Dear colleague,

Your argon discharge runs at 0.5 Pa and 0.5 MHz with a surface magnetic field of 500 A/m. How does the radio-frequency magnetic pressure on the skin layer respond if you raise the gas pressure, the frequency or the field, one at a time?

\textbf{Premises.} The plasma fills $x>0$ and is uniform, with electron density $n$. Fields are real parts of complex peak amplitudes times $e^{i\omega t}$, so $|H_0|$ is a peak value. The electric field lies along $y$ and the magnetic field along $z$; both vanish deep in the plasma, and there is no static magnetic field. Ions carry no radio-frequency current, and the charge-separation field keeps the electron flow along $x$ at zero. I take $\omega_p\gg\omega,\nu$ and drop the displacement current; here $\omega_p$ is the plasma frequency and $\nu$ the electron collision frequency for momentum transfer.

\textbf{The total.} Amp\`ere's law gives $J_y=-\partial H_z/\partial x$, so the magnetic force density along $x$ is $J_yB_z=-\partial(\mu_0H_z^2/2)/\partial x$. Averaging over a period and integrating over the plasma gives
\begin{equation}
P=\frac{\mu_0|H_0|^2}{4},
\label{P}
\end{equation}
directed into the plasma. No relation between current and electric field was used, so neither $\nu$ nor $\omega$ appears.

\textbf{The distribution.} Now let the current respond locally, with $E_y\propto e^{-\kappa x}$ and $\kappa=\alpha+i\beta$. The electron velocity is $v_y=-eE_y/[m(\nu+i\omega)]$, and Faraday's law gives $B_z=\kappa E_y/(i\omega)$. The mean magnetic force per electron, $-\frac{e}{2}\,\mathrm{Re}(v_yB_z^*)$, is therefore
\begin{equation}
F(x)=\frac{e^2|E_y|^2}{2m(\omega^2+\nu^2)}\left(\alpha+\frac{\nu\beta}{\omega}\right).
\label{F}
\end{equation}
With $s=\nu/\omega$, Amp\`ere's law fixes
\begin{equation}
\kappa^2=\frac{\omega_p^2}{c^2}\,\frac{1}{1-is},\qquad
\alpha^2=\frac{\omega_p^2}{2c^2}\left[\frac{1}{\sqrt{1+s^2}}+\frac{1}{1+s^2}\right].
\label{k}
\end{equation}
The real and imaginary parts of $\kappa^2$ give $2\alpha\beta=s(\alpha^2-\beta^2)$, hence $\alpha+s\beta=\alpha|\kappa|^2/(\alpha^2-\beta^2)$. Insert this and $|E_0|=\omega\mu_0|H_0|/|\kappa|$, with $E_0$ the surface value of $E_y$, into (\ref{F}). Then $n\int_0^\infty F\,dx=nF(0)/(2\alpha)$ reproduces (\ref{P}), and
\begin{equation}
F(0)=\frac{2\alpha P}{n}.
\label{F0}
\end{equation}
The force decays over the depth $1/(2\alpha)$.

\textbf{Prediction by reasoning.} Hold $n$ fixed throughout, and take $\nu$ proportional to gas pressure.

\emph{More gas, same $H_0$.} The total stays put. A larger $s$ lowers $\alpha$, so the force at the surface weakens while its layer thickens by the same factor.

\emph{Higher frequency, same $H_0$ and $\nu$.} Again the total stays put. Now $s$ falls and $\alpha$ rises: the same push is concentrated in a thinner layer.

\emph{Stronger field.} The depth is unchanged; the total and the local force both grow as $|H_0|^2$.

\emph{More gas, same surface electric field.} This condition changes the answer. Since $|H_0|=|\kappa||E_0|/(\mu_0\omega)$, equations (\ref{P}) and (\ref{k}) give
\begin{equation}
P=\frac{|E_0|^2\omega_p^2}{4\mu_0c^2\omega^2\sqrt{1+s^2}},
\label{PE}
\end{equation}
which falls as $\nu$ rises.

\textbf{Prediction by calculation.} For the model I assume $n=$ 10¹⁷ m$^{-3}$ and a collision frequency per unit gas pressure of 2 × 10⁷ s$^{-1}$\,Pa$^{-1}$. The starting point then has $\nu/\omega=$ 3.18. The ratio of displacement to electron current, $\omega\sqrt{\omega^2+\nu^2}/\omega_p^2$, is at most 6.3 × 10⁻⁷ in the cases below.

\begin{center}
\begin{tabular}{lccc}
Case & $P$ (Pa) & $1/(2\alpha)$ (cm) & $F(0)$ (eV/cm)\\
\hline
Starting point & 0.0785 & 1.90 & 2.57\\
2 Pa, same $H_0$ & 0.0785 & 4.09 & 1.20\\
2 MHz, same $H_0$ & 0.0785 & 1.01 & 4.87\\
600 A/m & 0.113 & 1.90 & 3.71\\
2 Pa, same $E_0$ & 0.0205 & 4.09 & 0.313
\end{tabular}
\end{center}

Each changed case starts from the first row. Raising the field to 600 A/m increases the pressure by 44\%. Raising the gas pressure to 2 Pa leaves the magnetic pressure unchanged if you regulate the surface magnetic field, but lowers it by 73.9\% if you hold the surface electric field. In that last case $|H_0|$ has dropped to 256 A/m, and (\ref{P}) converts this drop directly into the lost pressure.

Gas pressure runs along the horizontal axis of the plot, which shows $P$ with either $|H_0|$ or $|E_0|$ held at its starting value, at a fixed frequency of 0.5 MHz and fixed $n=$ 10¹⁷ m$^{-3}$. The two curves cross at your starting point of 0.5 Pa. With the surface electric field held, $P$ lies above the constant-$H_0$ line at lower gas pressure and below it at higher gas pressure.

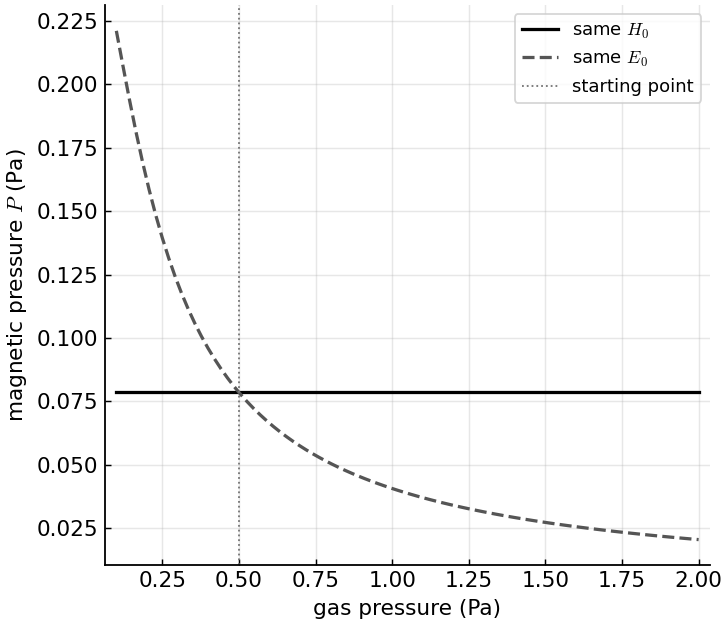

